\section*{Residual ripple of a slanted edge made from rectangular shots}

\subsection*{Statement}

An edge of slope $\tan t$ is written with abutting rectangular shots of width $w$, so that neighbouring shots differ in height by $h=w\tan t$. After a Gaussian blur of standard deviation $s$ along each axis, the printed edge has the peak-to-peak ripple
\begin{equation}
R=\frac{2w\tan t}{\pi}\,\exp\!\left(-\frac{2\pi^2s^2}{w^2}\right).
\label{eq:result}
\end{equation}
Two premises are used. The slope is small at fixed $w/s$, so that $\tan t\ll1$, $h\ll s$ and $2\pi s\tan t\ll w$; to leading order in $\tan t$ the edge position is then linear in the step height. The blur is also wide enough on the scale of the shot width that
\begin{equation}
q^3\ll1,\qquad q=\exp\!\left(-\frac{2\pi^2s^2}{w^2}\right),
\label{eq:q}
\end{equation}
so that the first harmonic alone represents the ripple.

\subsection*{Conventions}

The target edge is the line $y=x\tan t$ with $t>0$, and the exposed area lies below it. Shot number $k$ covers $kw<x<(k+1)w$ and ends at the height $h(k+\tfrac12)$, so the target line crosses the top of each shot at its midpoint. The staircase is therefore
\begin{equation}
Y_s(x)=h\left(\left\lfloor \frac{x}{w}\right\rfloor+\frac12\right).
\label{eq:stair}
\end{equation}
All shots carry the same dose, and their lower ends are taken infinitely far below the edge. The blur density is
\begin{equation}
G(x)\,G(y),\qquad G(u)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-u^2/(2s^2)}.
\end{equation}
The printed edge $Y(x)$ is the contour on which the blurred dose equals half its value deep inside the exposed area. The ripple $R$ is the maximum minus the minimum of $\delta(x)=Y(x)-x\tan t$ over one period $w$, measured along $y$.

The numerical setting is $t=$ 5 degrees, $w=$ 50 nm and $s=$ 15 nm. The step height is then 4.37 nm, and $h/s=$ 0.292.

\subsection*{A wrong derivation}

\textbf{The following argument is wrong, and so is its result.} It starts from the staircase deviation
\begin{equation}
d(x)=Y_s(x)-x\tan t,
\label{eq:d}
\end{equation}
which has period $w$ and extreme values $+h/2$ and $-h/2$. Since the deviation swings between these two values once per shot, it is treated as $+h/2$ over the first half of the shot and $-h/2$ over the second half. Its first sine coefficient is then taken to be
\begin{equation}
b_1=\frac{2}{w}\left[\int_0^{w/2}\frac h2\sin\frac{2\pi x}{w}\,dx-\int_{w/2}^{w}\frac h2\sin\frac{2\pi x}{w}\,dx\right]=\frac{2h}{\pi}
\qquad\textbf{(wrong)}.
\label{eq:wrongb}
\end{equation}
The blur multiplies this harmonic by $q$, and a sine of amplitude $b_1q$ has the peak-to-peak value $2b_1q$. The argument ends with
\begin{equation}
R_{\mathrm{wrong}}=\frac{4w\tan t}{\pi}\,\exp\!\left(-\frac{2\pi^2s^2}{w^2}\right)
\qquad\textbf{(wrong)}.
\label{eq:wrongR}
\end{equation}
In the setting this gives 0.943 nm.

\subsection*{The symptom}

The coefficient can be tested before any blur is applied. By Parseval's theorem, the mean square of a square-integrable periodic function is the sum of the mean squares of its harmonics and of its constant part. A single harmonic therefore cannot carry more than the total:
\begin{equation}
\frac{b_1^2}{2}\le\frac1w\int_0^w d(x)^2\,dx.
\label{eq:parseval}
\end{equation}
On $0<x<w$ the staircase is constant at $h/2$ while the target rises by $h$, so
\begin{equation}
d(x)=\frac h2-\frac{hx}{w},\qquad
\frac1w\int_0^w d(x)^2\,dx=\frac{h^2}{12}.
\label{eq:saw}
\end{equation}
The coefficient in (\ref{eq:wrongb}) gives $b_1^2/2=2h^2/\pi^2$. This is $24/\pi^2=$ 2.43 times the total mean square, which contradicts (\ref{eq:parseval}).

\subsection*{The faulty line}

The fault is in (\ref{eq:wrongb}), where a square wave replaces the deviation. The two functions share their period and their extreme values, but the deviation approaches $\pm h/2$ at the jumps between shots and falls linearly from one jump to the next. It is a sawtooth.

The resulting factor follows from symmetry. Both $d(x)$ and $\sin(2\pi x/w)$ change sign under $x\to w-x$, so the two halves of the shot contribute equally to $b_1$. Within the first half, the sine is unchanged under $x\to w/2-x$, while
\begin{equation}
\frac12\left[d(x)+d\!\left(\frac w2-x\right)\right]=\frac h4 .
\end{equation}
The sawtooth thus enters the integral with the effective height $h/4$, where the square wave has $h/2$. The coefficient in (\ref{eq:wrongb}) is too large by a factor of 2.

\subsection*{The mended derivation}

\paragraph{From dose to edge position.}
Let $\Phi$ be the cumulative distribution function of the standard normal distribution. Integrating the blur density over the exposed part of each vertical line gives the dose relative to its interior value,
\begin{equation}
D(x,y)=\int_{-\infty}^{\infty}G(x-x')\,\Phi\!\left(\frac{Y_s(x')-y}{s}\right)dx'.
\label{eq:dose}
\end{equation}
The printed edge satisfies $D(x,Y(x))=\tfrac12$. Near zero,
\begin{equation}
\Phi(z)=\frac12+\frac{z}{\sqrt{2\pi}}+r(z),\qquad |r(z)|\le\frac{|z|^3}{6\sqrt{2\pi}}.
\label{eq:phi}
\end{equation}

The argument $z$ has to be small wherever $G$ has weight. The exposed area contains the half-plane below $y=x\tan t-h/2$ and is contained in the half-plane below $y=x\tan t+h/2$. The half-dose contour of a blurred half-plane is its own edge, because the blur is symmetric. The printed edge therefore lies between these two lines, and
\begin{equation}
\frac{|Y_s(x')-Y(x)|}{s}\le\left(\frac{|x'-x|}{s}+\frac ws\right)\tan t .
\label{eq:bound}
\end{equation}
At fixed $w/s$ the linear term in (\ref{eq:phi}) is of order $\tan t$. The remainder, averaged with the Gaussian weight, is of order $\tan^3t$. Keeping the linear term turns the threshold condition into
\begin{equation}
Y(x)=\int_{-\infty}^{\infty}G(x-x')\,Y_s(x')\,dx'.
\label{eq:linear}
\end{equation}
A symmetric blur leaves the straight line $x\tan t$ unchanged. Subtracting it gives
\begin{equation}
\delta(x)=\int_{-\infty}^{\infty}G(x-x')\,d(x')\,dx'.
\label{eq:delta}
\end{equation}

\paragraph{Harmonics of the sawtooth.}
The deviation is odd in $x$ apart from its values at the jumps, so it has a pure sine series. With (\ref{eq:saw}) the coefficients are
\begin{equation}
b_n=\frac2w\int_0^w\left(\frac h2-\frac{hx}{w}\right)\sin\frac{2\pi nx}{w}\,dx=\frac{h}{\pi n}.
\label{eq:bn}
\end{equation}
The constant $h/2$ contributes nothing over a full period, and integration by parts of the linear term gives the stated value. The first coefficient now satisfies (\ref{eq:parseval}): its share of the total mean square is $6/\pi^2=$ 0.608.

\paragraph{Blur.}
A Gaussian average multiplies a sine of wavenumber $\kappa$ by $\exp(-\kappa^2s^2/2)$. With $\kappa=2\pi n/w$ this factor is $q^{n^2}$, and
\begin{equation}
\delta(x)=\frac h\pi\sum_{n=1}^{\infty}\frac{q^{n^2}}{n}\sin\frac{2\pi nx}{w}.
\label{eq:series}
\end{equation}
The term $n=1$ has the peak-to-peak value $2hq/\pi$, which is (\ref{eq:result}).

\paragraph{Remaining harmonics.}
The terms with $n\ge2$ shift the maximum and the minimum each by at most the sum of their amplitudes. Relative to the first harmonic, the change in $R$ is therefore at most
\begin{equation}
\sum_{n=2}^{\infty}\frac{q^{n^2-1}}{n}\le\frac12\sum_{m=3}^{\infty}q^m=\frac{q^3}{2(1-q)},
\label{eq:tail}
\end{equation}
because the exponents $n^2-1$ are distinct integers not below 3 and $1/n\le1/2$. In the setting $q=$ 0.169, and the bound is 0.29\%.

The condition $h\ll s$ does not by itself justify this step. If $h\ll s\ll w$, the average in (\ref{eq:delta}) reproduces the sawtooth except close to its jumps, and the ripple approaches $h$ instead of $2h/\pi$. Condition (\ref{eq:q}) excludes that case.

\paragraph{Check of the linear step.}
The condition $D=\tfrac12$ can also be solved with the complete function $\Phi$. At $x=w/4$ and $x=-w/4$, where the first harmonic has its extremes, the difference of the two edge deviations is 0.482 nm in the setting. Equation (\ref{eq:result}) gives 0.471 nm. The two values differ by 2.3\% of the latter.

\subsection*{Size of the error}

The wrong result exceeds the mended one by a factor of 2 for every angle, shot width and blur, since both contain the same attenuation $q$. In the setting the values are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Sawtooth & Square wave (wrong)\\
\hline
First amplitude before blur (nm) & 1.39 & 2.78\\
Peak-to-peak ripple after blur (nm) & 0.471 & 0.943\\
\hline
\end{tabular}
\end{center}

The ripple is overstated by 0.471 nm, or 100\% of its mended value.

The error carries over to the choice of shot width, though not as a factor of 2. Let $R_0$ be the permitted ripple. From (\ref{eq:result}),
\begin{equation}
\frac{d\ln R}{d\ln w}=1+\frac{4\pi^2s^2}{w^2}>0,
\end{equation}
so one width belongs to each $R_0$. Put $v=4\pi^2s^2/w^2$ and square (\ref{eq:result}):
\begin{equation}
v\,e^{v}=\frac{16s^2\tan^2t}{R_0^2}.
\end{equation}
With the principal branch $W$ of the Lambert function, defined by $W(u)e^{W(u)}=u$, the largest permitted width is
\begin{equation}
w_{\max}=\frac{2\pi s}{\sqrt{W\!\left(16s^2\tan^2t/R_0^2\right)}} .
\label{eq:wmax}
\end{equation}
The wrong formula replaces 16 by 64. For a permitted ripple of 0.5 nm at the same angle and blur, (\ref{eq:wmax}) gives 50.7 nm, whereas the wrong formula gives 44.1 nm. The number of shots per unit length along $x$ is $1/w$, so the wrong coefficient raises the shot count of this edge by 14.9\%.

How wide may the shots be before the ripple exceeds the permitted value? The plot shows the ripple against the shot width according to (\ref{eq:result}) and (\ref{eq:wrongR}), with $t=$ 5 degrees and $s=$ 15 nm held fixed. Both curves rise with $w$, and the wrong one reaches the permitted 0.5 nm at the smaller width.

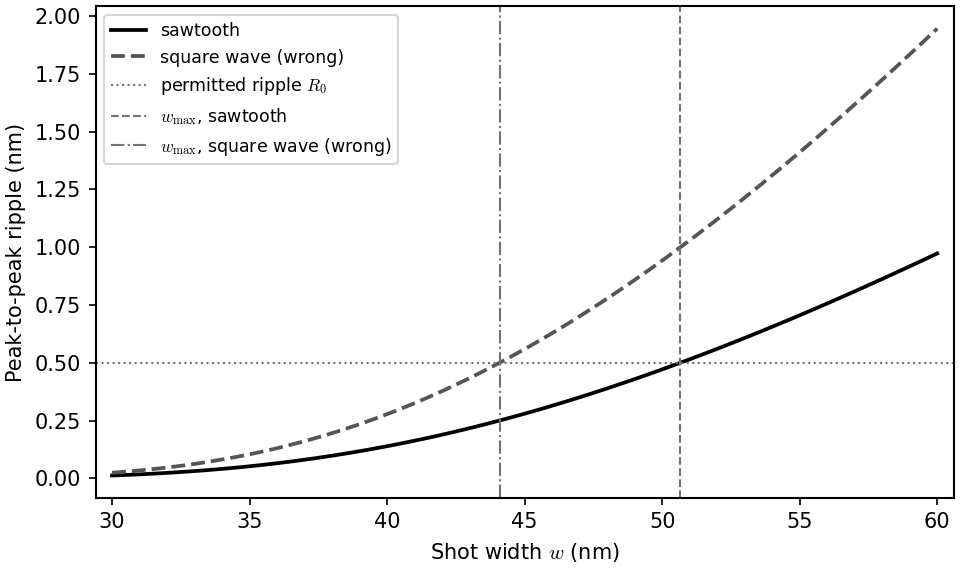

